\section*{Equilibrium SiO pressure and an upper bound on oxide decomposition}

\paragraph{Premises and notation.}
A planar SiO$_2$ film of thickness $x$ lies on a silicon substrate, and both are at one temperature $T$. The single reaction considered is
\begin{equation}
\mathrm{Si(s)}+\mathrm{SiO_2(s)}\;\rightleftharpoons\;2\,\mathrm{SiO(g)} .
\label{eq:reaction}
\end{equation}
The two solids are pure, and their molar chemical potentials $\mu_{\mathrm{Si}}$ and $\mu_{\mathrm{ox}}$ are taken as independent of pressure and film thickness. SiO is a classical ideal gas of molecular mass $m_{\mathrm{SiO}}$ and forms no condensed phase. The standard pressure is $p^\circ$, and $R=N_Ak$. Molar reaction quantities refer to Eq.~\eqref{eq:reaction} as written, that is, to two moles of SiO. Fluxes count molecules per unit area and time. \emph{Vacuum} means that no gas arrives at the surface and no emitted molecule returns. \emph{Uniform loss} means that the film stays closed and planar while it thins.

\subsection*{Problem 1. The equilibrium pressure}

Find the SiO pressure $p_{\mathrm{eq}}$ at which the gas coexists with both solids, and determine the direction of the reaction at any other SiO pressure $p$.

\paragraph{Solution.}
The chemical potential of the ideal gas is
\begin{equation}
\mu_{\mathrm{SiO}}(p)=\mu^\circ_{\mathrm{SiO}}+RT\ln\frac{p}{p^\circ}.
\label{eq:mu}
\end{equation}
An advance $d\xi$ of the reaction removes $d\xi$ moles of each solid and creates $2\,d\xi$ moles of gas. At fixed temperature and pressure the Gibbs energy therefore changes at the rate
\begin{equation}
\frac{dG}{d\xi}=2\mu_{\mathrm{SiO}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{ox}}
=\Delta G^\circ+2RT\ln\frac{p}{p^\circ},
\label{eq:dG}
\end{equation}
where $\Delta G^\circ=2\mu^\circ_{\mathrm{SiO}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{ox}}$. Equilibrium requires $dG/d\xi=0$, so that $(p_{\mathrm{eq}}/p^\circ)^2=\exp(-\Delta G^\circ/RT)$, or
\begin{equation}
\boxed{\;p_{\mathrm{eq}}=p^\circ\exp\!\left(-\frac{\Delta G^\circ}{2RT}\right).\;}
\label{eq:peq}
\end{equation}
The 2 in the exponent counts the two gas molecules formed per reaction. Eliminating $\Delta G^\circ$ from Eq.~\eqref{eq:dG} gives
\begin{equation}
\frac{dG}{d\xi}=2RT\ln\frac{p}{p_{\mathrm{eq}}}.
\label{eq:drive}
\end{equation}
Decomposition lowers $G$ for $p<p_{\mathrm{eq}}$. For $p>p_{\mathrm{eq}}$ the reverse reaction lowers $G$, and SiO turns into silicon and oxide.

\subsection*{Problem 2. The flux that strikes a surface}

Calculate the flux $\Phi(p)$ of molecules that strike a plane bounding SiO gas in equilibrium at pressure $p$ and temperature $T$.

\paragraph{Solution.}
The number density is $n=p/kT$. Let $u$ be the velocity component normal to the plane, positive towards it. Its normalised Maxwell distribution is
\begin{equation}
f(u)=\left(\frac{m_{\mathrm{SiO}}}{2\pi kT}\right)^{1/2}
\exp\!\left(-\frac{m_{\mathrm{SiO}}u^2}{2kT}\right).
\end{equation}
A molecule with $u>0$ reaches the plane within a time $dt$ if it starts within a distance $u\,dt$. Since $\int_0^\infty u\,e^{-bu^2}du=1/(2b)$ for $b>0$,
\begin{equation}
\Phi(p)=n\int_0^\infty u f(u)\,du
=\frac{p}{kT}\left(\frac{kT}{2\pi m_{\mathrm{SiO}}}\right)^{1/2}
=\frac{p}{(2\pi m_{\mathrm{SiO}}kT)^{1/2}}.
\label{eq:flux}
\end{equation}
This is the Hertz--Knudsen flux.

\subsection*{Problem 3. The largest flux into vacuum}

SiO forms at the buried interface, crosses the film and leaves from the outer surface. Assume the following.
\begin{enumerate}
\item The process is quasi-steady, so SiO leaves at the rate at which it forms, and it is driven by the difference of chemical potential alone.
\item The outer surface is in local equilibrium. Its SiO chemical potential is written $\mu_{\mathrm{SiO}}(p_s)$, which defines an effective pressure $p_s$ through Eq.~\eqref{eq:mu}.
\item The emission from the surface is fixed by the state of the surface, whether or not gas is present above it.
\end{enumerate}
Show that the flux $J$ into vacuum cannot exceed $\Phi(p_{\mathrm{eq}})$.

\paragraph{Solution.}
First place the surface in contact with SiO gas at the pressure $p_s$, with which it is in equilibrium. Of the incident flux $\Phi(p_s)$ a fraction $\alpha$ is taken up and the rest is reflected. As a fraction, this sticking coefficient obeys $0\le\alpha\le1$. By detailed balance the surface emits as many molecules as it takes up. By the third assumption the same surface state emits the same flux into vacuum:
\begin{equation}
J=\alpha\,\Phi(p_s)=\frac{\alpha\,p_s}{(2\pi m_{\mathrm{SiO}}kT)^{1/2}}.
\label{eq:emit}
\end{equation}

Next consider the formation of SiO and its passage to the outer surface. The reaction advances by $J/(2N_A)$ moles per unit area and time, and it delivers SiO at the chemical potential $\mu_{\mathrm{SiO}}(p_s)$. By Eq.~\eqref{eq:drive}, the entropy produced in these steps per unit area and time is
\begin{equation}
\sigma=-\frac{1}{T}\,\frac{J}{2N_A}\,2RT\ln\frac{p_s}{p_{\mathrm{eq}}}
=kJ\ln\frac{p_{\mathrm{eq}}}{p_s}.
\end{equation}
The second law demands $\sigma\ge0$, so an outward flux $J>0$ requires $p_s\le p_{\mathrm{eq}}$. With $\alpha\le1$, Eq.~\eqref{eq:emit} then gives
\begin{equation}
J\le J_{\max}=\frac{p_{\mathrm{eq}}}{(2\pi m_{\mathrm{SiO}}kT)^{1/2}}.
\label{eq:Jmax}
\end{equation}
No rate law for the interface reaction or for the transport through the film has entered this inequality.

\subsection*{Problem 4. The bound on the loss of thickness}

Let $N_{\mathrm{ox}}$ be the number of SiO$_2$ formula units per unit volume of oxide, and $N_{\mathrm{Si}}$ the number of atoms per unit volume of silicon. Bound the rate $v=-dx/dt$ of uniform loss and the time needed to remove a film of initial thickness $x_0$ at constant $T$. Find the thickness of silicon consumed.

\paragraph{Solution.}
The film holds $2N_{\mathrm{ox}}x$ oxygen atoms per unit area, and each SiO molecule carries one away. Hence
\begin{equation}
J=2N_{\mathrm{ox}}v ,
\label{eq:balance}
\end{equation}
and Eqs.~\eqref{eq:peq} and \eqref{eq:Jmax} yield
\begin{equation}
\boxed{\;v\le v_{\max}
=\frac{p_{\mathrm{eq}}}{2N_{\mathrm{ox}}(2\pi m_{\mathrm{SiO}}kT)^{1/2}}
=\frac{p^\circ\exp(-\Delta G^\circ/2RT)}{2N_{\mathrm{ox}}(2\pi m_{\mathrm{SiO}}kT)^{1/2}}.\;}
\label{eq:vmax}
\end{equation}
The bound holds for uniform loss by reaction~\eqref{eq:reaction} under the opening premises and the three assumptions of Problem 3. Because $v_{\max}$ is independent of $x$, the loss in a time $t$ is at most $v_{\max}t$, and complete removal takes at least
\begin{equation}
t_{\min}=\frac{x_0}{v_{\max}}.
\label{eq:tmin}
\end{equation}
One substrate atom is used for each formula unit of oxide. Removing the whole film therefore consumes a silicon thickness
\begin{equation}
d_{\mathrm{Si}}=\frac{N_{\mathrm{ox}}}{N_{\mathrm{Si}}}\,x_0 .
\label{eq:dSi}
\end{equation}

\subsection*{Problem 5. A film that resists the passage of SiO}

As a model of the transport, let the buried interface be at equilibrium, and let the flux through the film be $J=P\,(p_{\mathrm{eq}}-p_s)/x$. The permeability $P>0$ and the sticking coefficient $\alpha>0$ are constants. Find $v(x)$ and the time needed to thin the film from $x_0$ to $x_1$. Can the bound \eqref{eq:vmax} be lowered without further premises?

\paragraph{Solution.}
Write $w=(2\pi m_{\mathrm{SiO}}kT)^{1/2}$. Equation~\eqref{eq:emit} gives $p_s=Jw/\alpha$, and the transport law gives $p_{\mathrm{eq}}-p_s=Jx/P$. Their sum is $p_{\mathrm{eq}}=J\,(w/\alpha+x/P)$. With the length $L=Pw$ and Eq.~\eqref{eq:balance},
\begin{equation}
v=\frac{v_{\max}}{1/\alpha+x/L},
\qquad
\frac{p_s}{p_{\mathrm{eq}}}=\frac{1}{1+\alpha x/L}.
\label{eq:series}
\end{equation}
Integration of $dt=-dx/v$ gives a linear and a parabolic term:
\begin{equation}
t=\frac{1}{v_{\max}}\left[\frac{x_0-x_1}{\alpha}+\frac{x_0^2-x_1^2}{2L}\right].
\label{eq:time}
\end{equation}
The denominator $1/\alpha+x/L$ exceeds 1 for $x>0$, so the model obeys the bound. For $\alpha=1$ and $x/L\to0$ the rate tends to $v_{\max}$. No smaller bound therefore follows from the premises of Problem 4.

\subsection*{Problem 6. Dependence on temperature}

Let $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, with $\Delta H^\circ$, $\Delta S^\circ$ and $N_{\mathrm{ox}}$ independent of temperature. Find the apparent activation energy $E_a=kT^2\,d\ln v_{\max}/dT$.

\paragraph{Solution.}
Equation~\eqref{eq:vmax} becomes
\begin{equation}
v_{\max}(T)=\frac{p^\circ\exp(\Delta S^\circ/2R)}{2N_{\mathrm{ox}}(2\pi m_{\mathrm{SiO}}kT)^{1/2}}
\exp\!\left(-\frac{\Delta H^\circ}{2RT}\right).
\label{eq:vT}
\end{equation}
Its logarithmic derivative is $\Delta H^\circ/(2RT^2)-1/(2T)$, so
\begin{equation}
E_a=\frac{\Delta H^\circ}{2N_A}-\frac{kT}{2}.
\label{eq:Ea}
\end{equation}
The first term is the reaction enthalpy per SiO molecule, and the second comes from the factor $T^{-1/2}$ in the flux. The bound rises with temperature as long as $\Delta H^\circ>RT$.

\subsection*{Problem 7. Thermal oxide on Si(100) in vacuum}

A thermal oxide of thickness $x_0=10\,\mathrm{nm}$ on Si(100) is held in vacuum at $900\,^\circ\mathrm{C}$. Describe it by a model with the assumed parameters $\Delta H^\circ=700\,\mathrm{kJ/mol}$, $\Delta S^\circ=340\,\mathrm{J/(mol\,K)}$, $N_{\mathrm{ox}}=2.2 \times 10^{22}\,\mathrm{cm^{-3}}$ and $N_{\mathrm{Si}}=5 \times 10^{22}\,\mathrm{cm^{-3}}$, all independent of temperature. The standard pressure is $p^\circ=10^{5}\,\mathrm{Pa}$, and the atomic masses are $28.085\,\mathrm{amu}$ for Si and $15.999\,\mathrm{amu}$ for O. The numerical results are those of this model.

\begin{enumerate}
\item[(a)] Find $p_{\mathrm{eq}}$, $J_{\max}$, $v_{\max}$ and $E_a$. How do the first three change if $\Delta G^\circ$ is raised by $10\,\mathrm{kJ/mol}$?
\item[(b)] Find the least time for removal of the film and the silicon thickness consumed.
\item[(c)] An anneal lasting $t_A=3600\,\mathrm{s}$ may remove at most $\delta=1\,\mathrm{nm}$. Up to which temperature does the bound guarantee this?
\item[(d)] Which values of $L$ meet the same requirement at $900\,^\circ\mathrm{C}$ in the model of Problem 5, with $\alpha=1$?
\end{enumerate}

\paragraph{Solution.}
(a) At $T=1173.15\,\mathrm{K}$ the standard reaction Gibbs energy is $\Delta G^\circ=301.1\,\mathrm{kJ/mol}$, and $\Delta G^\circ/2RT=15.44$. Equation~\eqref{eq:peq} gives
\begin{equation}
p_{\mathrm{eq}}=0.0198\,\mathrm{Pa}.
\end{equation}
With $m_{\mathrm{SiO}}=44.084\,\mathrm{amu}$ one has $w=8.63 \times 10^{-23}\,\mathrm{kg\,m/s}$. Equations~\eqref{eq:Jmax} and \eqref{eq:vmax} then give
\begin{equation}
J_{\max}=2.29 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}},
\qquad
v_{\max}=5.21\,\mathrm{nm/s}.
\end{equation}
Equation~\eqref{eq:Ea} gives $E_a=3.58\,\mathrm{eV}$. The substrate orientation enters none of these values, since they contain properties of the bulk solids and the gas alone. Raising $\Delta G^\circ$ by $10\,\mathrm{kJ/mol}$ divides $p_{\mathrm{eq}}$, $J_{\max}$ and $v_{\max}$ by the same factor, $1.67$.

(b) Equations~\eqref{eq:tmin} and \eqref{eq:dSi} give
\begin{equation}
t_{\min}=1.92\,\mathrm{s},
\qquad
d_{\mathrm{Si}}=4.4\,\mathrm{nm}.
\end{equation}

(c) The bound guarantees the requirement if $v_{\max}\le\delta/t_A=2.78 \times 10^{-4}\,\mathrm{nm/s}$. The value found in (a) is larger, so there is no such guarantee at $900\,^\circ\mathrm{C}$. At this and all lower temperatures $\Delta H^\circ>RT$, and $v_{\max}$ falls on cooling. Solving $v_{\max}(T_*)=\delta/t_A$ numerically with Eq.~\eqref{eq:vT} gives
\begin{equation}
T_*=918\,\mathrm{K},
\end{equation}
or $645\,^\circ\mathrm{C}$. At or below $T_*$ the requirement is met for any permeability and any sticking coefficient.

The bound $v_{\max}$ of Eq.~\eqref{eq:vT} is plotted on a logarithmic scale against temperature, with $\Delta H^\circ=700\,\mathrm{kJ/mol}$ and $\Delta S^\circ=340\,\mathrm{J/(mol\,K)}$ held fixed. It crosses the allowed rate $\delta/t_A$ at $T_*$ and exceeds it by a factor of $1.9 \times 10^{4}$ at $900\,^\circ\mathrm{C}$. The lower curve, with $\Delta G^\circ$ raised by $10\,\mathrm{kJ/mol}$ as in (a), crosses at only a slightly higher temperature.

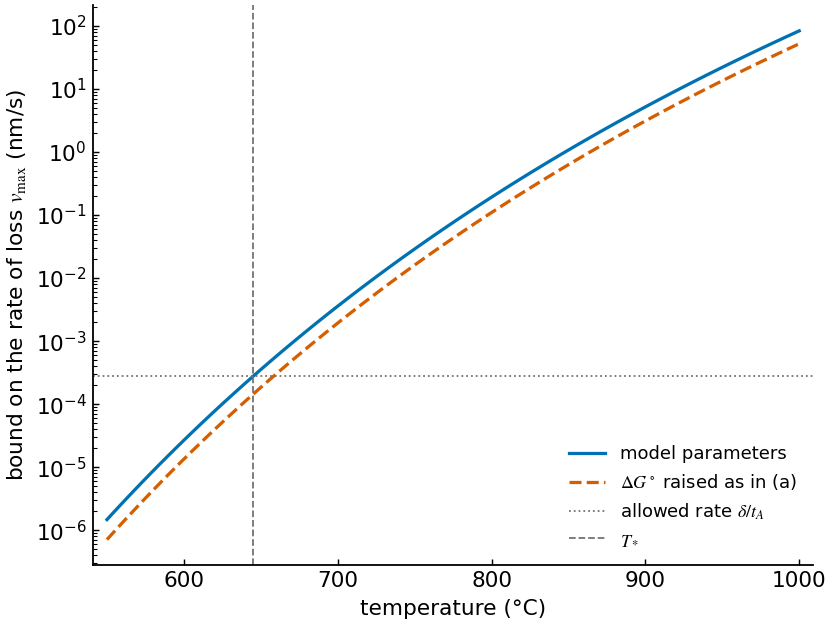

(d) The time \eqref{eq:time} needed to reach $x_1=x_0-\delta$ must be at least $t_A$. Since $v_{\max}t_A>\delta$, this condition with $\alpha=1$ rearranges to
\begin{equation}
L\le\frac{x_0^2-x_1^2}{2\,(v_{\max}t_A-\delta)}=5.07 \times 10^{-4}\,\mathrm{nm}.
\end{equation}
At the limiting value, Eq.~\eqref{eq:series} gives $v/v_{\max}=p_s/p_{\mathrm{eq}}=5.07 \times 10^{-5}$ at the start of the anneal. The model film thus meets the requirement at $900\,^\circ\mathrm{C}$ if transport through it is slow enough. Whatever its permeability, uniform loss by reaction~\eqref{eq:reaction} cannot thin it faster than $5.21\,\mathrm{nm/s}$ or remove it in less than $1.92\,\mathrm{s}$.